## Logic power cap beneath stacked memory

**Statement.** An accelerator die lies under $M$ memory dies, and the heat sink is on top. Let $q_L$ and $q_m$ be the heat fluxes released per unit area by the logic die and by each memory die. Let $R$ be the area-specific resistance between adjacent memory dies, $R_s$ that from the outermost memory die to ambient, and $D$ the permitted temperature rise of any memory die above ambient. The largest logic flux that the memory permits is

$$q_L=\frac{D-Mq_m\left[R_s+(M-1)R/2\right]}{A},\qquad A=R_s+(M-1)R .$$

**Premises.** Conduction is steady and one-dimensional, the resistances are constant, each die is isothermal, all heat leaves through the sink, and the numerator is not negative. No separate temperature limit is imposed on the logic die.

**Proof.** Number the memory dies from the sink. The flux through $R_s$ is $q_L+Mq_m$. The flux between dies $k$ and $k+1$ is $q_L+(M-k)q_m>0$, directed towards the sink, so die $M$, next to the logic, is the hottest memory die. Setting its rise equal to $D$ gives

$$D=R_s(q_L+Mq_m)+R\sum_{k=1}^{M-1}\left[q_L+(M-k)q_m\right].$$

The sum equals $(M-1)(q_L+Mq_m/2)$. Solving for $q_L$ gives the cap.

## Question

An eight-high DRAM stack has the assumed values $D=$ 60 K, $q_m=$ 1 W/cm², $R=$ 0.05 cm² K/W and $R_s=$ 0.3 cm² K/W. The bond between logic and memory has an assumed resistance $R_b=$ 0.05 cm² K/W. How does the cap respond to each of these changes, made separately?

1. $q_m$ is doubled.
2. $R_s$ is cut by an assumed $\delta=$ 0.02 cm² K/W.
3. Each $R$ is cut by the same $\delta$.
4. A ninth memory die is added, with one more interface $R$.
5. $R_b$ is doubled.

## Prediction by reasoning

1. **Down.** Memory heat crosses all of $R_s$ but, on average, half of the path between memory dies. The added flux $Mq_m$ therefore displaces between half and all of its own amount: between 4 and 8 W/cm².
2. **Up.** At fixed fluxes the cut frees a rise $\delta(q_L+Mq_m)$, which the logic can use.
3. **Up, by more than 3.5 times change 2.** The cut acts at seven interfaces, whose mean flux $q_L+Mq_m/2$ exceeds half the flux through $R_s$. The remaining path resistance is also smaller than in change 2.
4. **Down, by more than $q_m$.** The new die's heat displaces $q_m$ even without a new resistance, and the new interface costs more.
5. **No change.** The bond lies outside the path from the hottest memory die to ambient.

## Calculation

Subtracting the heat balances before and after each change gives the exact differences below, where $q_L$ is the original cap, 86.5 W/cm².

| Change | $\Delta q_L$ | Value (W/cm²) | New cap (W/cm²) |
|---|---|---:|---:|
| 1 | $-Mq_m[R_s+(M-1)R/2]/A$ | −5.8 | 80.6 |
| 2 | $\delta(q_L+Mq_m)/(A-\delta)$ | +3.0 | 89.5 |
| 3 | $(M-1)\delta(q_L+Mq_m/2)/[A-(M-1)\delta]$ | +24.8 | 111.3 |
| 4 | $-q_m-Rq_L/(R_s+MR)$ | −7.2 | 79.3 |
| 5 | $0$ | 0 | 86.5 |

Change 3 yields 8.28 times the gain of change 2. In change 5 the logic die's rise at the cap, $D+R_bq_L$, increases by 4.32 K, while the hottest memory die stays at $D$.

Cutting each $R$ between memory dies raises the cap far more than cutting $R_s$ by the same $\delta$, and the gap widens as the cut deepens. The figure plots the new cap for the two changes against $\delta$, with $M=$ 8, $D=$ 60 K and $q_m=$ 1 W/cm² held fixed and the cuts starting from $R=$ 0.05 cm² K/W and $R_s=$ 0.3 cm² K/W. The curve for $R$ bends visibly upwards, while that for $R_s$ stays almost straight.

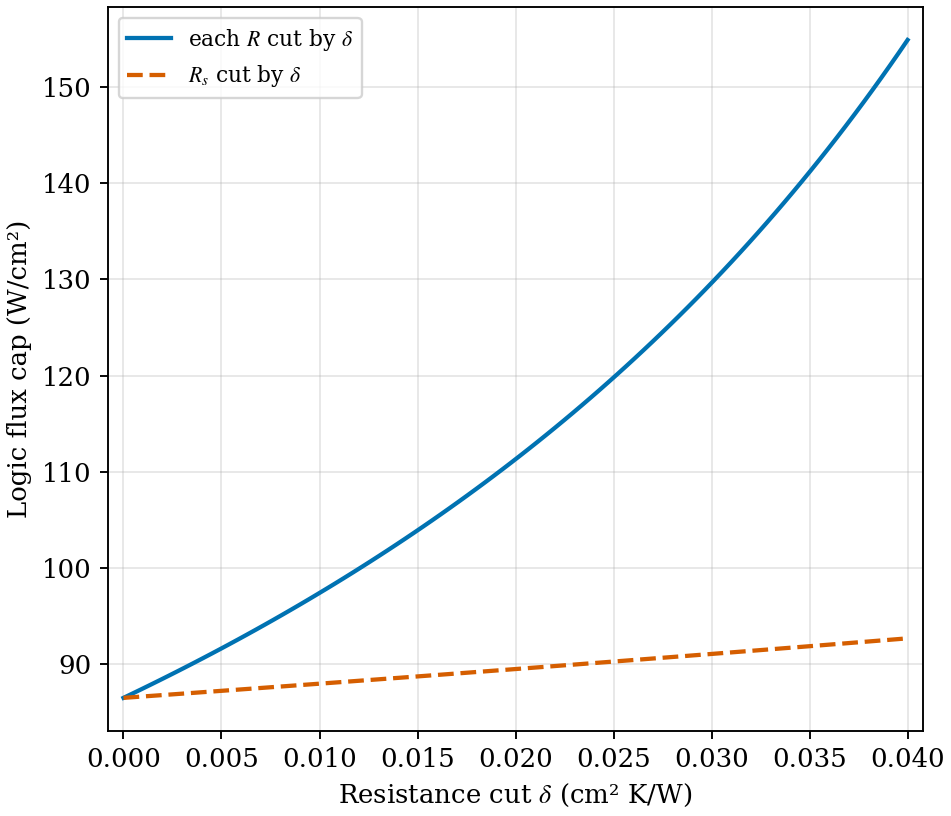

